Diffusion-limited repassivation of copper by a benzotriazole-type inhibitor: limits and scaling

RESULT

A flat copper surface is bared at t = 0 under unstirred slurry. The slurry holds dissolved inhibitor at uniform concentration c. If every molecule that reaches the surface adsorbs, the time to supply a coverage N is

t₀ = πN²/(4Dc²).

When N is the monolayer coverage, t₀ is a lower bound on the monolayer repassivation time.

Conventions: N counts molecules per area and c counts molecules per volume. A molar concentration C is converted by c = N_A C, and 1 mM = 1 mol/m³. D is the diffusion coefficient of the inhibitor, and x is the distance from the copper into the slurry.

Premises: the surface starts bare and is laterally uniform, D is constant, the liquid does not flow, and no reaction in the liquid makes or consumes inhibitor.

1. DIMENSIONAL ANALYSIS

The diffusion equation is linear. Multiplying c and N by the same factor therefore leaves the time unchanged, so they enter only as the ratio

ℓ = N/c.

This supply length is the thickness of slurry that contains N molecules per area. From ℓ and D a single time can be formed, ℓ²/D, so

t₀ = A ℓ²/D, with A a pure number.

Doubling N multiplies t₀ by 4, doubling c divides it by 4, and doubling D divides it by 2.

Two further parameters bring in the limits of the ideal case:

- k, a capture velocity: the surface takes up k·c(0,t) molecules per area and time. The ideal case is k → ∞.
- L, the thickness of a slurry film whose far side passes no inhibitor. The ideal case is L → ∞.

They add two dimensionless groups:

ν = kℓ/D and λ = ℓ/L,
t = (ℓ²/D) Φ(ν, λ).

The ideal case is Φ(∞, 0) = A.

2. THE PREFACTOR AND THE BOUND

For a perfect sink, c(0,t) = 0, and the profile in a half-space is

u(x,t) = c erf[x/(2√(Dt))].

Its slope at the surface gives the flux into the copper,

J = D ∂u/∂x = c√(D/(πt)).

Integration from 0 to t gives the uptake per area,

M = 2c√(Dt/π).

Setting M = N and squaring gives t₀ = πN²/(4Dc²), hence A = π/4.

Why this is a lower bound: let v be the concentration for any other uptake law, including one with site blocking or desorption. The difference v − u obeys the diffusion equation and starts at zero. At the surface it is not negative, because u = 0 and v ≥ 0 there. By the maximum principle v ≥ u everywhere. The liquid has then lost no more inhibitor than in the ideal case, so the coverage reaches N no earlier than t₀.

A closed film does not break the bound. The perfect-sink profile in the film lies at or below u, because u still receives inhibitor through the plane x = L. Both profiles vanish at x = 0, so the film has the smaller or equal surface slope and uptake. Within the film, the comparison above again shows that no other uptake law beats the perfect sink.

3. FINITE CAPTURE VELOCITY, THICK SLURRY (λ = 0)

The boundary condition is now D ∂c/∂x = k c(0,t). With τ = k²t/D, the surface concentration is c exp(τ) erfc(√τ). Integrating the uptake rate and setting the result equal to N gives

ν = G(τ), G(τ) = exp(τ) erfc(√τ) − 1 + 2√(τ/π).

Small ν, capture-limited. Expansion of G gives

G = τ − 4τ^(3/2)/(3√π) + …

Inverting this series gives

t = [N/(kc)] · [1 + (4/(3√π))√ν + …].

The leading time does not contain D. The correction is the delay from depletion next to the surface.

Large ν, diffusion-limited. Here exp(τ) erfc(√τ) tends to 1/√(πτ), which vanishes, so √τ → (√π/2)(ν + 1). Squaring gives

t = t₀ · [1 + 2/ν + …].

The leading delay is t₀ · 2/ν = πN/(2kc), which is independent of D.

Crossover. The two leading times, N/(kc) and t₀, are equal at

ν = 4/π, or k = 4cD/(πN).

At this point the full solution is 2.44 times their common value. The factor is the same for all parameter sets, since ν alone fixes it.

What this means for each parameter, with the others held fixed:

- N: small N gives t ∝ N; large N gives t ∝ N².
- c: large c gives t ∝ 1/c; small c gives t ∝ 1/c².
- D: large D gives a time independent of D; small D gives t ∝ 1/D.
- k: small k gives t ∝ 1/k; large k gives a time independent of k.

The corrections follow by inserting ν = kN/(cD) in the two expansions.

4. FINITE FILM, PERFECT SINK (ν = ∞)

The film holds cL molecules per area. Coverage N can be reached in finite time only if λ = N/(cL) < 1. With θ = Dt/L², separation of variables gives the captured fraction

λ = 1 − Σ [8/((2n+1)²π²)] exp[−(2n+1)²π²θ/4], n = 0, 1, 2, …

Small λ, thick film. The method of images gives the same uptake in a form suited to short times. Its first image term multiplies the half-space uptake by

1 − 2√π ierfc(L/√(Dt)),
ierfc(z) = exp(−z²)/√π − z erfc(z).

Since M ∝ √t, a small fractional loss of uptake costs twice that fraction in time. Evaluating the loss at t₀, where L/√(Dt₀) = 2/(√π λ), gives

t = t₀ · [1 + 4√π ierfc(2/(√π λ)) + …].

For λ → 0 the correction tends to (πλ²/2) exp[−4/(πλ²)]. It is smaller than any power of λ.

λ → 1, film nearly emptied. The slowest term of the sum dominates. With q = π²(1 − λ)/8, keeping the next term as well gives

t = (4L²/(π²D)) · [ln(1/q) + q⁸/9 + …].

The time diverges logarithmically as the inventory cL falls towards N.

Crossover. Equating the two leading times gives

πλ²/4 = (4/π²) ln[8/(π²(1 − λ))].

The right side minus the left side has the derivative 4/(π²(1 − λ)) − πλ/2. This is positive because λ(1 − λ) ≤ 1/4 < 8/π³. The difference is negative at λ = 0 and grows without limit as λ → 1, so there is one crossing, at λ = 0.521.

For each parameter in this section:

- N: small N gives t₀; N → cL gives the logarithmic divergence.
- c: large c gives t₀; c → N/L from above gives the divergence.
- L: large L gives t₀; L → N/c from above gives the divergence.
- D: t ∝ 1/D throughout, because λ does not contain D.

5. SLOW CAPTURE IN A THIN FILM

If k → 0 or D → ∞ at fixed L, the group b = kL/D = ν/λ tends to zero and the film becomes uniform. Its concentration then obeys L dc/dt = −kc, so the uptake reaches N at

t = −(L/k) ln(1 − λ).

For small λ this becomes [N/(kc)](1 + λ/2 + …), which joins the capture-limited time of section 3.

The leading effect of finite D comes from the slowest mode, cos[β(1 − x/L)], with β tan β = b. Expansion gives β² = b(1 − b/3 + …). The decay rate Dβ²/L² is therefore (k/L)(1 − b/3 + …). The mode's share of the initial inventory differs from 1 only at order b², so

t = −(L/k) ln(1 − λ) · [1 + b/3 + …].

This expansion holds at fixed λ < 1.

6. NUMBERS FOR A MODEL 5-METHYLBENZOTRIAZOLE SLURRY

The concentration is C = 1 mM. All other inputs are assumed, so the results belong to the model:

- diffusion coefficient D = 6 × 10⁻¹⁰ m²/s (assumed);
- lower packing density N = 2.5 molecules/nm² (assumed);
- denser reference layer, N = 3.5 molecules/nm² (assumed), with the same D and C;
- capture velocity k = 1 mm/s (assumed);
- film thickness L = 10 µm (assumed).

Ideal bound. The supply length is ℓ = 4.15 µm, and

t₀ = 22.6 ms.

The denser layer needs at least 44.2 ms. The ratio, 1.96, is the square of the packing ratio. In this model the looser layer can be supplied sooner because it needs fewer molecules; the formula says nothing about how well either layer protects copper.

Finite capture, thick slurry. Here ν = 6.92, on the diffusion-limited side of 4/π. The full solution gives 29.0 ms, and the expansion t₀(1 + 2/ν) gives 29.1 ms. Changing one parameter at a time, the crossover lies at

- k = 0.184 mm/s;
- C = 5.43 mM;
- D = 3.26 × 10⁻⁹ m²/s;
- N = 0.460 molecules/nm².

A scan in concentration passes through this crossover (times in ms):

C (mM) | t₀ | N/(kc) | full solution
1 | 22.6 | 4.15 | 29.0
5 | 0.902 | 0.830 | 2.11
20 | 0.0564 | 0.208 | 0.329

The larger of the two leading times changes from t₀ in the first row to N/(kc) in the last. The full solution exceeds both in every row.

The full solution is compared with the two leading times, t₀ and N/(kc), as a function of concentration in thick slurry, with N = 2.5 molecules/nm², D = 6 × 10⁻¹⁰ m²/s and k = 1 mm/s held fixed. It approaches t₀ towards low C and N/(kc) towards high C. The leading times cross at C = 5.43 mM, where the full solution is 2.44 times their common value.

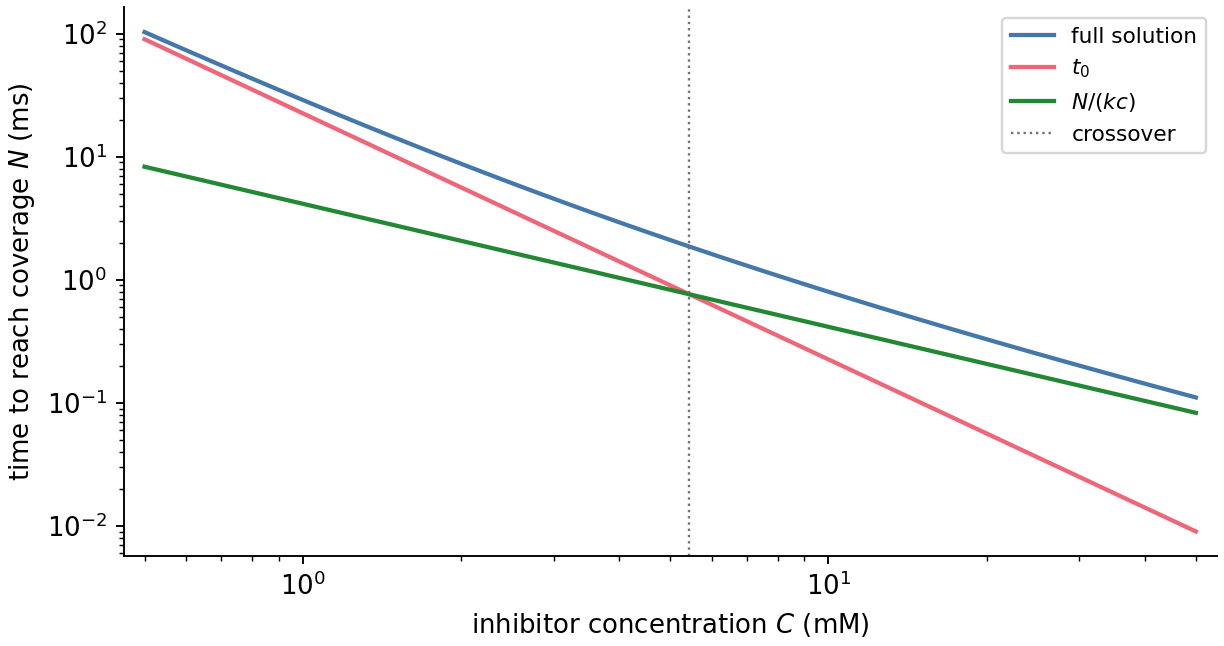

Finite film, perfect sink. Here λ = 0.415, below the crossover. The film lengthens t₀ by a fraction 1.4 × 10⁻⁴. The denser layer has λ = 0.581, above the crossover, and its time in the film is 44.6 ms. For the looser layer the crossover thickness is 7.97 µm. In the film of 10 µm, its coverage cannot be completed at or below C = 0.415 mM, whatever the waiting time.

Thin-film check. The group b = kL/D is 16.7. Since it exceeds 1, the small-b expansion of section 5 is not used for this setting.

7. WORKING ORDER

1. Compute ℓ = N/c and t₀ = πℓ²/(4D).
2. Compare ℓ with L. If ℓ ≥ L, a closed film cannot complete the layer in finite time.
3. Compare ν = kℓ/D with 4/π. In thick slurry this decides whether t₀ or N/(kc) is the larger leading time.
4. Under the premises at the top, keep t₀ as the lower bound in every regime.